# Image-charge reduction of the solvent reorganisation energy at an electrode

A metal complex that takes up one electron from an electrode changes its charge, and the polar solvent around it must reorganise. Let the charge sit on a sphere of radius $a$ whose centre lies at a distance $d\ge a$ from a plane, perfectly conducting electrode. With static permittivity $\varepsilon_s$ and high-frequency permittivity $\varepsilon_{op}$, the outer-sphere reorganisation energy is

$$\lambda=\frac{e^2}{8\pi\varepsilon_0}\left(\frac1{\varepsilon_{op}}-\frac1{\varepsilon_s}\right)\left(\frac1a-\frac1{2d}\right).$$

The term $-1/(2d)$ comes from the metal. It lowers $\lambda$ below the value for an isolated ion, which is the limit $d\to\infty$. The result is derived below twice: first from the work of a charging cycle, with an image charge, and then from the normal modes of the solvent polarisation, without one.

## Model and definition

The metal fills $z<0$ and is held at potential zero. The solvent fills $z>0$. SI units are used, $e>0$ is the elementary charge, and permittivities are relative to $\varepsilon_0$.

The ion's charge $q$ is spread uniformly over a shell of radius $a$ centred at $(0,0,d)$. The spread stays uniform whatever the field. The continuum also fills the interior of the shell. This premise makes the dielectric homogeneous throughout $z>0$, and the part of $\lambda$ stored in the interior is calculated at the end.

The polarisation has two parts. The fast part, electronic in origin, follows every change of charge at once and gives the permittivity $\varepsilon_{op}$. The slow part, due to the motion of nuclei, can be held fixed while the charge changes. When both parts are relaxed, the permittivity is $\varepsilon_s>\varepsilon_{op}$.

Let the ion's charge be $q_1$ before and $q_2$ after the transfer, with $|q_2-q_1|=e$. The reorganisation energy is the free energy needed, with charge $q_1$ on the ion, to bring the slow polarisation from its equilibrium with $q_1$ to the configuration that would be in equilibrium with $q_2$. The fast polarisation is relaxed at both ends, and temperature and electrode potential are fixed.

The abbreviation

$$\gamma=\frac1{\varepsilon_{op}}-\frac1{\varepsilon_s}$$

is used throughout.

## First derivation: a charging cycle

### Potential of the ion in front of the metal

Take first a homogeneous medium of permittivity $\varepsilon$. The potential must vanish at $z=0$. An image shell of radius $a$ and charge $-q$, centred at $(0,0,-d)$, achieves this by symmetry. Because $d\ge a$, the image shell lies in $z\le0$ and adds no charge to the solvent.

The work of charging depends on the potential averaged over the ion's shell. The ion's own charge gives the constant value $q/(4\pi\varepsilon_0\varepsilon a)$ there. The image shell acts at outside points like a point charge at its centre. A point on the ion's shell, whose radius makes an angle $\theta$ with the $z$ axis, lies at the distance

$$r'=\sqrt{a^2+4d^2+4ad\cos\theta}$$

from that centre. With $\mu=\cos\theta$, the average of the inverse distance is

$$\frac12\int_{-1}^{1}\frac{d\mu}{\sqrt{a^2+4d^2+4ad\mu}}
=\frac{(2d+a)-(2d-a)}{4ad}=\frac1{2d}.$$

The average potential is therefore

$$\bar\phi=\frac{Kq}{\varepsilon},\qquad
K=\frac1{4\pi\varepsilon_0}\left(\frac1a-\frac1{2d}\right).$$

To add $dq$ uniformly to the shell, taking it from the metal at potential zero, requires the electrostatic work $\bar\phi\,dq$.

### Step 1: slow charging

Start with charge $q_1$ and a relaxed solvent. Change the charge to $q_2$ so slowly that both parts of the polarisation stay in equilibrium. The permittivity is $\varepsilon_s$, and the work is

$$W_1=\int_{q_1}^{q_2}\frac{Kq}{\varepsilon_s}\,dq
=\frac{K}{2\varepsilon_s}\left(q_2^2-q_1^2\right).$$

### Step 2: return with the slow polarisation frozen

Now hold the slow polarisation at its value for $q_2$ and return the charge to $q_1$. At the start of this step the average potential is $Kq_2/\varepsilon_s$. The frozen polarisation is a fixed source. By linearity, the change in potential obeys Poisson's equation with permittivity $\varepsilon_{op}$, with the added charge $q-q_2$ as source and with zero potential at the metal. Hence

$$\bar\phi(q)=\frac{Kq_2}{\varepsilon_s}+\frac{K(q-q_2)}{\varepsilon_{op}}.$$

The work of the second step is

$$W_2=\int_{q_2}^{q_1}\bar\phi(q)\,dq
=\frac{Kq_2(q_1-q_2)}{\varepsilon_s}+\frac{K(q_1-q_2)^2}{2\varepsilon_{op}}.$$

### Sum

After both steps the ion carries $q_1$ again, while the slow polarisation is the one appropriate to $q_2$. This is the state named in the definition of $\lambda$. Any energy that depends on the ion's charge alone, such as its ionisation energy, has returned to its initial value. Both steps are reversible at fixed temperature, the second under the constraint of a frozen slow polarisation, so the total work equals the change in free energy:

$$\lambda=W_1+W_2.$$

The terms in $1/\varepsilon_s$ combine as

$$\frac{q_2^2-q_1^2}{2}+q_1q_2-q_2^2=-\frac{(q_1-q_2)^2}{2}.$$

It follows that

$$\lambda=\frac{K(q_1-q_2)^2}{2}\left(\frac1{\varepsilon_{op}}-\frac1{\varepsilon_s}\right).$$

The separate charges have dropped out, and their difference remains. With $(q_1-q_2)^2=e^2$ and the expression for $K$, this is the stated result.

## Second derivation: normal modes of the polarisation

### Free energy of the slow polarisation

Let $\mathbf P(\mathbf r)$ be the slow polarisation and $\chi=\varepsilon_s-\varepsilon_{op}$ its susceptibility. The free energy for a given ionic charge density $\rho$ is taken as

$$F[\mathbf P;\rho]=\int\frac{|\mathbf P|^2}{2\varepsilon_0\chi}\,dV
+\frac12\int(\rho-\nabla\!\cdot\mathbf P)\,\phi\,dV .$$

Here $\phi$ is the potential produced by the total source $\rho-\nabla\!\cdot\mathbf P$ in a medium of permittivity $\varepsilon_{op}$, with $\phi=0$ on the metal. Polarisation charge on the metal's surface sits at potential zero and contributes no energy. Minimising $F$ gives $\mathbf P=\varepsilon_0\chi\mathbf E$, so the relaxed medium has the permittivity $\varepsilon_{op}+\chi=\varepsilon_s$, as required.

### Separation into modes

Enclose the solvent between the metal and a distant grounded plane at $z=L$, and make it periodic over an area $A$ parallel to the metal. Let $u_n$ be real orthonormal functions with

$$\nabla^2u_n=-k_n^2u_n,\qquad u_n=0\ \text{at}\ z=0\ \text{and}\ z=L.$$

The metal enters through this boundary condition. Integration by parts gives

$$\int\nabla u_n\cdot\nabla u_m\,dV=k_n^2\delta_{nm}.$$

The fields $\nabla u_n/k_n$ are thus orthonormal, and the polarisation can be written

$$\mathbf P=\sum_n p_n\frac{\nabla u_n}{k_n}+\mathbf P_\perp .$$

The remainder $\mathbf P_\perp$ is orthogonal to every $\nabla u_n$. It has no divergence inside the solvent, does not couple to the ion, and vanishes in both equilibrium states.

With $\rho_n=\int\rho u_n\,dV$, the total source in mode $n$ is $\rho_n+k_np_n$. Poisson's equation gives the potential amplitude $(\rho_n+k_np_n)/(\varepsilon_0\varepsilon_{op}k_n^2)$. With $\mathbf P_\perp=0$, the free energy is a sum of independent terms:

$$F=\sum_n\left[\frac{p_n^2}{2\varepsilon_0\chi}
+\frac{(\rho_n+k_np_n)^2}{2\varepsilon_0\varepsilon_{op}k_n^2}\right].$$

### Reorganisation energy of one mode

Setting the derivative with respect to $p_n$ to zero gives the equilibrium amplitude

$$p_n^{eq}=-\frac{\chi}{\varepsilon_s}\frac{\rho_n}{k_n}.$$

The second derivative of $F$ is the same for all modes:

$$\kappa=\frac1{\varepsilon_0}\left(\frac1\chi+\frac1{\varepsilon_{op}}\right)
=\frac{\varepsilon_s}{\varepsilon_0\chi\varepsilon_{op}}.$$

Let $\Delta\rho_n$ be the change of $\rho_n$ on electron transfer. The equilibrium amplitude shifts by $-\chi\Delta\rho_n/(\varepsilon_sk_n)$. Displacing the mode by this amount at fixed ionic charge costs

$$\lambda_n=\frac{\kappa}{2}\left(\frac{\chi\Delta\rho_n}{\varepsilon_sk_n}\right)^2
=\frac{\chi}{\varepsilon_s\varepsilon_{op}}\frac{\Delta\rho_n^2}{2\varepsilon_0k_n^2}
=\gamma\,\frac{\Delta\rho_n^2}{2\varepsilon_0k_n^2}.$$

The dielectric factor has separated from the geometry. What remains is the sum of $\Delta\rho_n^2/k_n^2$.

### Sum over modes

For the sum, the real functions parallel to the metal may be combined into plane waves, which leaves $\sum_n|\Delta\rho_n|^2/k_n^2$ unchanged. The modes are then

$$u=\sqrt{\frac{2}{LA}}\,\sin(k_zz)\,e^{i\mathbf k_\parallel\cdot\mathbf r_\parallel},\qquad k_z>0.$$

A uniform shell has the form factor $\sin(ka)/(ka)$, with $k^2=k_\parallel^2+k_z^2$. Its centre is at $z=d$, so that

$$|\Delta\rho_n|^2=\frac{2e^2}{LA}\left(\frac{\sin ka}{ka}\right)^2\sin^2(k_zd).$$

For large $L$ and $A$, the sum over modes becomes $LA/(4\pi^3)$ times the integral over $\mathbf k$ with $k_z>0$. The integrand is even in $k_z$, so the integral may be extended to all $\mathbf k$ and halved:

$$\sum_n\frac{|\Delta\rho_n|^2}{k_n^2}
=\frac{e^2}{4\pi^3}\int\frac{d^3k}{k^2}\left(\frac{\sin ka}{ka}\right)^2\sin^2(k_zd).$$

The average of $\sin^2(k_zd)$ over the directions of $\mathbf k$ is

$$\int_0^1\sin^2(kd\mu)\,d\mu=\frac12\left[1-\frac{\sin(2kd)}{2kd}\right].$$

With $d^3k\to4\pi k^2dk$, the sum reduces to

$$\sum_n\frac{|\Delta\rho_n|^2}{k_n^2}
=\frac{e^2}{2\pi^2}\int_0^\infty\left(\frac{\sin ka}{ka}\right)^2
\left[1-\frac{\sin(2kd)}{2kd}\right]dk .$$

### The remaining integral

The first term follows by integration by parts and the Dirichlet integral $\int_0^\infty\sin(bk)/k\,dk=\pi/2$ for $b>0$:

$$\int_0^\infty\frac{\sin^2ka}{k^2a^2}\,dk
=\frac1a\int_0^\infty\frac{\sin2ka}{k}\,dk=\frac{\pi}{2a}.$$

For the second term, set $s=2d$ and define

$$M(s)=\int_0^\infty\frac{\sin^2(ka)\sin(ks)}{a^2k^3}\,dk .$$

The term sought is $M(s)/s$. From the definition, $M(0)=0$ and $M'(0)=\pi/(2a)$. Differentiating twice and writing the product of sines as a sum gives

$$M''(s)=-\frac1{a^2}\int_0^\infty
\frac{2\sin ks-\sin k(s+2a)-\sin k(s-2a)}{4k}\,dk .$$

By the Dirichlet integral, $M''=-\pi/(4a^2)$ for $0<s<2a$ and $M''=0$ for $s>2a$. Both $M$ and $M'$ are continuous. Integration from $s=0$ therefore gives

$$M(s)=\frac{\pi s}{2a}-\frac{\pi s^2}{8a^2}\qquad(0\le s\le2a).$$

At $s=2a$ this has the value $\pi/2$ and slope zero. Hence $M(s)=\pi/2$ for all $s\ge2a$, that is, for $d\ge a$. The second term is $\pi/(4d)$, and

$$\sum_n\frac{|\Delta\rho_n|^2}{k_n^2}
=\frac{e^2}{2\pi^2}\,\frac\pi2\left(\frac1a-\frac1{2d}\right)
=\frac{e^2}{4\pi}\left(\frac1a-\frac1{2d}\right).$$

Multiplication by $\gamma/(2\varepsilon_0)$ gives the stated $\lambda$.

The factor $1-\sin(2kd)/(2kd)$ shows how the metal acts. For $kd\ll1$ it tends to $2k^2d^2/3$: modes of long wavelength nearly vanish at the ion, because they must vanish at the metal. For $\pi<2kd<2\pi$ the factor exceeds one. The integral over all $k$ is nevertheless smaller than without the metal, since $M(s)/s>0$.

## Size of the reduction and its effect on the barrier

Dividing by the isolated-ion value $\lambda_\infty=\gamma e^2/(8\pi\varepsilon_0a)$ gives

$$\frac{\lambda}{\lambda_\infty}=1-\frac{a}{2d}.$$

The ratio does not depend on the solvent. Since $d\ge a$, the image removes at most half of $\lambda_\infty$, and it does so when the shell touches the metal plane.

The ratio $\lambda/\lambda_\infty$ is plotted against $d/a$, starting where the shell touches the metal plane; no other parameter enters. It rises most steeply near contact and then approaches the isolated-ion value slowly. At $d=5a$ the image still removes 10 % of $\lambda_\infty$.

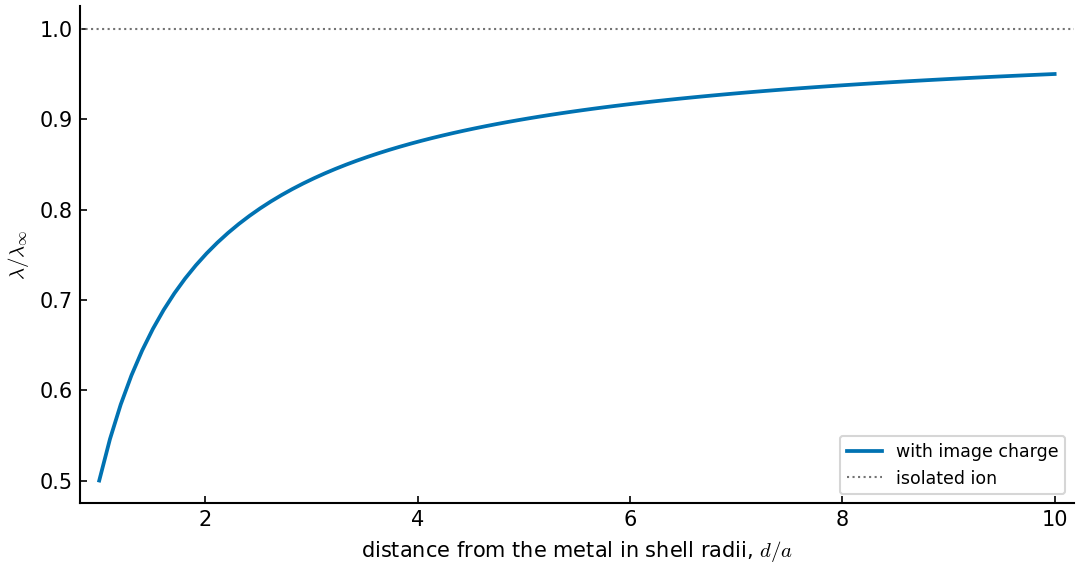

Consider a model complex that is reduced from charge $3e$ to $2e$ with its centre 0.6 nm from the electrode. The assumed parameters are a radius of 0.35 nm, a static permittivity of 80 and a high-frequency permittivity of 1.8. The charging cycle gives $W_1$ = −0.0911 eV and $W_2$ = 0.882 eV. Their sum is $\lambda$ = 0.791 eV, against $\lambda_\infty$ = 1.12 eV. The same model gives the following dependence on distance.

| Position of the centre | $d$ / nm | $\lambda$ / eV | $\lambda/\lambda_\infty$ |
|---|---|---|---|
| shell touching the plane | 0.35 | 0.559 | 0.500 |
| chosen distance | 0.6 | 0.791 | 0.708 |
| twice the chosen distance | 1.20 | 0.954 | 0.854 |

The modes also give the activation energy. Let $\Delta F$ be the free-energy change for transfer from one chosen electronic level of the metal. Measured from the initial minimum, the free energies before and after transfer are paraboloids in the amplitudes $p_n$ with the same curvature $\kappa$. For $|\Delta F|\le\lambda$, their lowest crossing lies on the straight line between the two minima. With $x$ running from 0 to 1 along this line, the crossing condition is

$$\lambda x^2=\lambda(1-x)^2+\Delta F .$$

It gives $x=(1+\Delta F/\lambda)/2$ and the barrier

$$\Delta F^\ddagger=\frac{(\lambda+\Delta F)^2}{4\lambda}.$$

For a level with $\Delta F=0$ the barrier is $\lambda/4$. In the model the image lowers it from 0.279 eV to 0.198 eV. At 298 K the Boltzmann factor $\exp(-\Delta F^\ddagger/k_BT)$ is then larger by a factor of 23.9. This factor compares barriers at the same $\Delta F$; it does not include any change of electronic coupling with distance.

## What each route assumes

**Both routes** assume a plane, perfectly conducting metal at fixed potential, a solvent with two local and linear permittivities that are uniform up to the metal, and a fixed uniform charge on a shell with $d\ge a$. Other ions in the solution are absent. The energy of changing bond lengths within the complex is not part of $\lambda$.

Both routes also let the continuum fill the shell. The part of $\lambda$ stored there can be found from the mode sum. Let $w$ satisfy $\nabla^2w=-\Delta\rho$ with $w=0$ on the metal. Expanding $w$ in the functions $u_n$ gives

$$\lambda=\frac{\gamma}{2\varepsilon_0}\int|\nabla w|^2dV .$$

Inside the shell, the ion's own charge produces no field, and the image gives $|\nabla w|^2=e^2/(16\pi^2r'^4)$. Integration over the ball, with $s=2d$, yields

$$\lambda_{in}=\frac{\gamma e^2}{8\pi\varepsilon_0}
\left[\frac{a}{2(s^2-a^2)}-\frac1{4s}\ln\frac{s+a}{s-a}\right].$$

For the model complex at the chosen distance this is 0.38 % of $\lambda$.

**The charging cycle** assumes that the average potential responds linearly to the ion's charge, with $\varepsilon_s$ for slow changes and $\varepsilon_{op}$ for fast ones. It also assumes that the slow polarisation can be frozen while the charge returns. It needs no expression for the free energy of an arbitrary polarisation. The metal enters through the image shell, and the condition $d\ge a$ keeps that shell out of the solvent.

**The mode expansion** assumes more about the solvent: a quadratic free energy for every configuration of the slow polarisation. In return it gives the curvature, the contribution of each wavelength and the activation barrier. It uses no image charge. The metal enters through the boundary condition on the modes, and the condition $d\ge a$ selects the branch $M(s)=\pi/2$ of the final integral.